\section*{How far does ageing move the ductile-to-brittle strain rate of a solder cap?}

\textbf{Question.} A SnAg cap on a copper pillar is joined to a pad and then annealed repeatedly in the solid state, each time for $\tau=2 \times 10^{5}$ s at $T=423$ K. The intermetallic layer between cap and pillar thickens with every anneal. Afterwards I pull the joint, and I call $r_c$ the strain rate above which the layer cracks before the solder flows. My reference joint has had $N=4$ anneals. Which way does $r_c$ move, and by how much, if I do one of the following?

\begin{enumerate}
\item[(a)] Double the number of anneals.
\item[(b)] Run every anneal $10$ K hotter.
\item[(c)] Add a barrier that slows the growth of the layer.
\item[(d)] Start with a layer twice as thick.
\item[(e)] Change the flow stress, the constraint or the toughness by $10\,\%$.
\item[(f)] Use a solder that is more sensitive to strain rate.
\end{enumerate}

I would like to see the signs argued before any numbers go in. Also, how many anneals can the joint take if it has to stay ductile at a strain rate $r_t=10\ \mathrm{s^{-1}}$?

\bigskip
\textbf{Answer.} The transition lies where two stresses are equal: the stress that the flowing solder puts on the layer, and the stress that breaks the layer. Each of your changes moves one of the two, and the rate dependence of the first converts that movement into a shift of $r_c$.

\subsection*{Premises}

The results hold for a model joint with the following properties.

\begin{enumerate}
\item The solder is strained in tension at a constant rate $r$. Its stress rises until it reaches the flow stress $s_0(r/r_0)^m$ and then stays there. Here $s_0$ is the flow stress at the reference rate $r_0$, and $m>0$ is the rate sensitivity. All pulls are made at one temperature, to which $s_0$, $m$ and the toughness refer.
\item Pillar and pad restrain the cap sideways. The tensile stress across the layer during flow is therefore taken as a constant constraint factor $M$ times the flow stress. There is no residual stress.
\item The intermetallic is one linear elastic layer of thickness $x$. Its largest flaws lie normal to the tension and have size $bx$. Under a stress $\sigma$ their stress intensity is $K=Y\sigma\sqrt{\pi bx}$, and brittle fracture starts when $K$ reaches the toughness $K_{IC}$. The geometry factor $Y$, the fraction $b$ and $K_{IC}$ do not depend on $x$.
\item Growth is limited by diffusion through the layer, so that $dx/dt=k/(2x)$, with $x=x_0$ before the first anneal. The growth constant $k$ follows an Arrhenius law with activation energy $Q$. The layer does not grow during heating, cooling or pulling, and neither cap nor pillar is used up.
\item Unless stated otherwise, annealing leaves $s_0$, $m$ and $M$ unchanged.
\end{enumerate}

\subsection*{The transition rate and its ageing shift}

The joint stress during flow and the fracture stress of the layer are
\begin{equation}
\sigma_j(r)=M s_0\left(\frac{r}{r_0}\right)^{m},\qquad
\sigma_c(x)=\frac{K_{IC}}{Y\sqrt{\pi b x}} .
\label{eq:stresses}
\end{equation}
If $\sigma_j<\sigma_c$, the stress levels off before the flaws can run, and the joint is ductile. If $\sigma_j>\sigma_c$, the rising stress reaches $\sigma_c$ first, and the joint is brittle. Since $\sigma_j$ increases with $r$, the two cases are separated by the single rate at which $\sigma_j=\sigma_c$:
\begin{equation}
r_c=r_0\left[\frac{K_{IC}}{Y M s_0\sqrt{\pi b x}}\right]^{1/m}.
\label{eq:rc}
\end{equation}
A lower $r_c$ means a narrower range of rates over which the joint is ductile.

The growth law can be written $d(x^2)/dt=k$. Integrating it over anneals of durations $\tau_i$ at temperatures $T_i$ gives
\begin{equation}
x^2=x_0^2+\sum_i k(T_i)\,\tau_i ,\qquad
\frac{k(T')}{k(T)}=\exp\left[\frac{Q}{k_B}\left(\frac1T-\frac1{T'}\right)\right],
\label{eq:growth}
\end{equation}
where $k_B$ is Boltzmann's constant. The anneals add in $x^2$, so their order does not matter. For $N$ equal anneals the total time is $t=N\tau$ and $x^2=x_0^2+kt$. Equation~\eqref{eq:rc} makes $r_c$ proportional to $(x^2)^{-1/(4m)}$, and hence
\begin{equation}
r_c(t)=r_c(0)\left(1+\frac{t}{t_0}\right)^{-1/(4m)},\qquad t_0=\frac{x_0^2}{k}.
\label{eq:ageing}
\end{equation}
For growth from zero thickness, $x=\sqrt{kt}$, the result is a power law:
\begin{equation}
r_c=r_0\left[\frac{K_{IC}}{Y M s_0\sqrt{\pi b}}\right]^{1/m}(kt)^{-1/(4m)} .
\label{eq:power}
\end{equation}
Its exponent is the product of three: thickness goes as $t^{1/2}$, fracture stress as $x^{-1/2}$, and the transition rate as $\sigma_c^{1/m}$.

The effect of an initial layer is measured by the share of $x^2$ that was grown in the anneals,
\begin{equation}
f=\frac{kt}{x_0^2+kt}=\frac{t}{t+t_0}.
\end{equation}
Equation~\eqref{eq:ageing} equals the power law~\eqref{eq:power} multiplied by $f^{1/(4m)}$. It therefore lies below the power law and approaches it for $t\gg t_0$.

\subsection*{One formula for all the signs}

Take the logarithm of Eq.~\eqref{eq:rc}, insert $x^2=x_0^2+kt$ and differentiate:
\begin{equation}
\begin{split}
d\ln r_c={}&\frac1m\left(d\ln K_{IC}-d\ln Y-d\ln M-d\ln s_0-\tfrac12\,d\ln b\right)\\
&-\frac{f}{4m}\,d\ln(kt)-\frac{1-f}{2m}\,d\ln x_0-\ln\frac{r_c}{r_0}\;d\ln m .
\end{split}
\label{eq:response}
\end{equation}
Changes (a), (b) and (c) all act through the product $kt$. Multiplying it by $\lambda$ multiplies $x^2$ by $(1-f)+f\lambda$. With a prime marking the changed joint, the finite response is
\begin{equation}
\frac{r_c'}{r_c}=\left[1+f(\lambda-1)\right]^{-1/(4m)} .
\label{eq:lambda}
\end{equation}

\subsection*{The reference joint}

All of the following parameters are assumed, so the numbers that follow are those of the model joint. For the solder take $s_0=60$ MPa at $r_0=1\ \mathrm{s^{-1}}$, $m=0.15$ and $M=3$. For the layer take $K_{IC}=0.5\ \mathrm{MPa\,m^{1/2}}$, $Y=1.1$, $b=0.4$ and $x_0=1\ \mu\mathrm{m}$. For its growth take $k=10^{-17}\ \mathrm{m^2/s}$ at your anneal temperature and $Q=0.8$ eV.

Then $1/(4m)=1.67$ and $t_0=1.00 \times 10^{5}$ s. Equations~\eqref{eq:stresses} to~\eqref{eq:growth} give this sequence:

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $x$ ($\mu$m) & $\sigma_c$ (MPa) & $r_c$ ($\mathrm{s^{-1}}$)\\
\hline
0 & $1$ & $405$ & $225$\\
1 & $1.73$ & $308$ & $36.0$\\
2 & $2.24$ & $271$ & $15.4$\\
4 & $3$ & $234$ & $5.77$\\
8 & $4.12$ & $200$ & $2.00$\\
16 & $5.74$ & $169$ & $0.661$\\
\hline
\end{tabular}
\end{center}

Your four anneals divide the fracture stress by $1.73$ and the transition rate by $38.9$. The reference joint has $f=0.889$, so its slope on logarithmic axes is $d\ln r_c/d\ln t=-f/(4m)=-1.48$.

\subsection*{(a) Twice as many anneals}

\emph{Reasoning.} A thicker layer has larger flaws and breaks at a lower stress, which the solder reaches at a lower rate. So $r_c$ falls. The initial part of $x^2$ is not doubled, so the factor must lie between $2^{-1/(4m)}$ and 1.

\emph{Calculation.} With $\lambda=2$, Eq.~\eqref{eq:lambda} gives a factor of $0.346$, against $0.315$ for the power law. A single further anneal multiplies $r_c$ by $(1+k\tau/x^2)^{-1/(4m)}$, where $x$ is the thickness before it. Each anneal thus costs a smaller fraction than the one before: the factor is $0.160$ for the first and $0.716$ for the fifth.

\subsection*{(b) Hotter anneals}

\emph{Reasoning.} A higher temperature raises $k$ and so acts like a longer time: $r_c$ falls. Combining the Arrhenius law with Eq.~\eqref{eq:response} gives
\begin{equation}
\frac{\partial\ln r_c}{\partial T}=-\frac{f}{4m}\,\frac{Q}{k_BT^2}.
\end{equation}
For the reference joint this is $-0.0769\ \mathrm{K^{-1}}$, so $10$ K should roughly halve $r_c$.

\emph{Calculation.} Equation~\eqref{eq:growth} gives $\lambda=1.66$, and Eq.~\eqref{eq:lambda} a factor of $0.463$.

Suppose instead that three anneals stay at $T$ and one runs $30$ K hotter. That anneal has a growth constant $4.28$ times as large, and averaging over the four gives $\lambda=1.82$. The factor is $0.402$, wherever the hot anneal stands in the sequence. This loss exceeds that of the uniform rise, although the mean temperature has gone up by the smaller amount of $7.5$ K.

\subsection*{(c) A growth barrier}

\emph{Reasoning.} Assume that the barrier lowers $k$ and leaves $x_0$, $b$, $Y$ and $K_{IC}$ as they were. The layer stays thinner, so $r_c$ rises. The gain is bounded, because stopping growth altogether ($\lambda=0$) returns the unaged value, a factor of $(1-f)^{-1/(4m)}=38.9$.

\emph{Calculation.} For an assumed $\lambda=0.25$ the factor is $6.24$. Four anneals with this barrier have the same $kt$ as one without it, and $r_c'=36.0\ \mathrm{s^{-1}}$ is the $N=1$ entry of the table.

\subsection*{(d) A thicker initial layer}

\emph{Reasoning.} The layer is thicker at every time, so $r_c$ is lower at every time. The weight of $x_0$ in Eq.~\eqref{eq:response} is proportional to $1-f$, so the penalty fades as ageing proceeds.

\emph{Calculation.} Doubling $x_0$ adds $3x_0^2$ to $x^2$, which gives
\begin{equation}
\frac{r_c'}{r_c}=\left[1+3(1-f)\right]^{-1/(4m)} .
\end{equation}
The factor is $0.0992$ before annealing and $0.619$ after four anneals. Those anneals divide the transition rate of the thick joint by $6.24$, against $38.9$ for the reference joint. The joint with the smaller ageing shift is here the one with the lower $r_c$.

\subsection*{(e) Flow stress, constraint and toughness}

\emph{Reasoning.} A stronger solder or a tighter constraint loads the layer more heavily at a given rate, so $r_c$ falls. A softer solder or a tougher layer raises it. These quantities enter with the exponent $1/m$, which is $4/f$ times the sensitivity to ageing time.

\emph{Calculation.} From Eq.~\eqref{eq:rc},
\begin{equation}
\frac{r_c'}{r_c}=\left(\frac{K_{IC}'}{K_{IC}}\,\frac{M}{M'}\,\frac{s_0}{s_0'}\right)^{1/m}.
\end{equation}
A change of $10\,\%$ gives a factor of $2.02$ if it lowers $s_0$, $0.530$ if it raises $M$, and $1.89$ if it raises $K_{IC}$.

Softening can therefore reverse the sign of the ageing shift. Relax premise 5 and assume that the anneals multiply $s_0$ by $(1+t/t_0)^{-p}$, with a constant $p\ge0$. Equation~\eqref{eq:ageing} becomes
\begin{equation}
r_c(t)=r_c(0)\left(1+\frac{t}{t_0}\right)^{(4p-1)/(4m)} .
\end{equation}
The transition rate falls for $p<1/4$ and rises for $p>1/4$, whatever the value of $m$. To cancel the effect of your four anneals, the flow stress would have to drop to $0.577$ of its initial value.

\subsection*{(f) A higher rate sensitivity}

\emph{Reasoning.} Raising $m$ at fixed $s_0$ and $r_0$ pivots the flow curve about $r_0$. The solder becomes stronger above $r_0$ and weaker below it. So $r_c$ falls if it lay above $r_0$ and rises if it lay below, as the last term of Eq.~\eqref{eq:response} states.

\emph{Calculation.} The bracket in Eq.~\eqref{eq:rc} does not contain $m$, so
\begin{equation}
\frac{r_c'}{r_0}=\left(\frac{r_c}{r_0}\right)^{m/m'} .
\end{equation}
With an assumed $m'=0.2$, the transition rate of the reference joint is multiplied by $0.645$. The response changes sign where $\sigma_c=Ms_0$, at a thickness of $5.07\ \mu\mathrm{m}$, which is reached during the thirteenth anneal. After 16 anneals the same change of solder multiplies $r_c$ by $1.11$.

\subsection*{How many anneals are allowed?}

Set $r_c=r_t$ in Eq.~\eqref{eq:rc} and solve for the thickness. The growth law then gives the number of anneals $N_t$, treated as continuous, that produces it:
\begin{equation}
x_t=\frac{1}{\pi b}\left[\frac{K_{IC}}{YMs_0}\right]^2\left(\frac{r_0}{r_t}\right)^{2m},\qquad
N_t=\frac{x_t^2-x_0^2}{k\tau}.
\end{equation}
Provided that $x_t>x_0$, the joint is ductile at $r_t$ for $N<N_t$. The reference parameters give $x_t=2.54\ \mu\mathrm{m}$ and $N_t=2.73$: the model joint is ductile after two anneals and brittle after three.

The table collects the responses. Its rates refer to four anneals, except in row (a).

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Sign & $r_c'/r_c$ & $r_c'$ ($\mathrm{s^{-1}}$) & $N_t$\\
\hline
None & 0 & 1 & $5.77$ & $2.73$\\
(a) eight anneals & $-$ & $0.346$ & $2.00$ & $2.73$\\
(b) $10$ K hotter & $-$ & $0.463$ & $2.67$ & $1.65$\\
(c) barrier & $+$ & $6.24$ & $36.0$ & $10.9$\\
(d) $x_0$ doubled & $-$ & $0.619$ & $3.57$ & $1.23$\\
(e) $s_0$ down $10\,\%$ & $+$ & $2.02$ & $11.6$ & $4.43$\\
(e) $M$ up $10\,\%$ & $-$ & $0.530$ & $3.05$ & $1.71$\\
(e) $K_{IC}$ up $10\,\%$ & $+$ & $1.89$ & $10.9$ & $4.24$\\
(f) $m'=0.2$ & $-$ & $0.645$ & $3.72$ & $1.54$\\
\hline
\end{tabular}
\end{center}

Changes (b) and (d) rank differently in the two measures: the hotter anneals lower $r_c$ more, while the thicker initial layer lowers $N_t$ more. Change (d) adds the fixed amount $3x_0^2$ to $x^2$, whereas (b) adds $(\lambda-1)kN\tau$, which grows with $N$. The two additions are equal at $N=2.27$, which lies above both values of $N_t$ and below the four anneals at which the rates are compared.

The reference joint is compared with changes (b), (c) and (d) in the plot of $r_c$ against $N$, with $N$ treated as continuous and all other parameters at their reference values. Each curve falls through $r_t=10\ \mathrm{s^{-1}}$ at its own $N_t$, which the barrier moves from $2.73$ to $10.9$. The joint with the thicker initial layer starts lowest, but the one annealed $10$ K hotter drops below it at $N=2.27$, when both are already brittle at $r_t$.

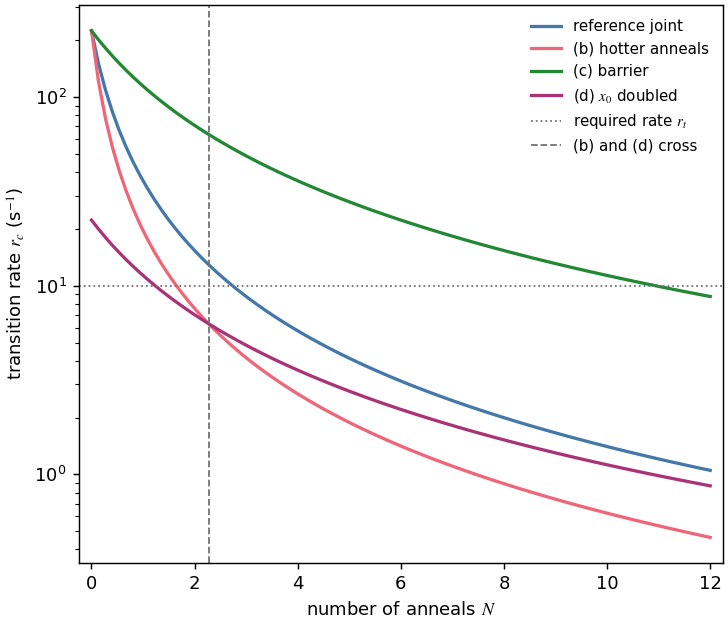

Three of the listed changes lift $r_c$ above $r_t$ and so keep the model joint ductile through all four anneals: the tougher layer, the softer solder and, by the largest margin, the barrier.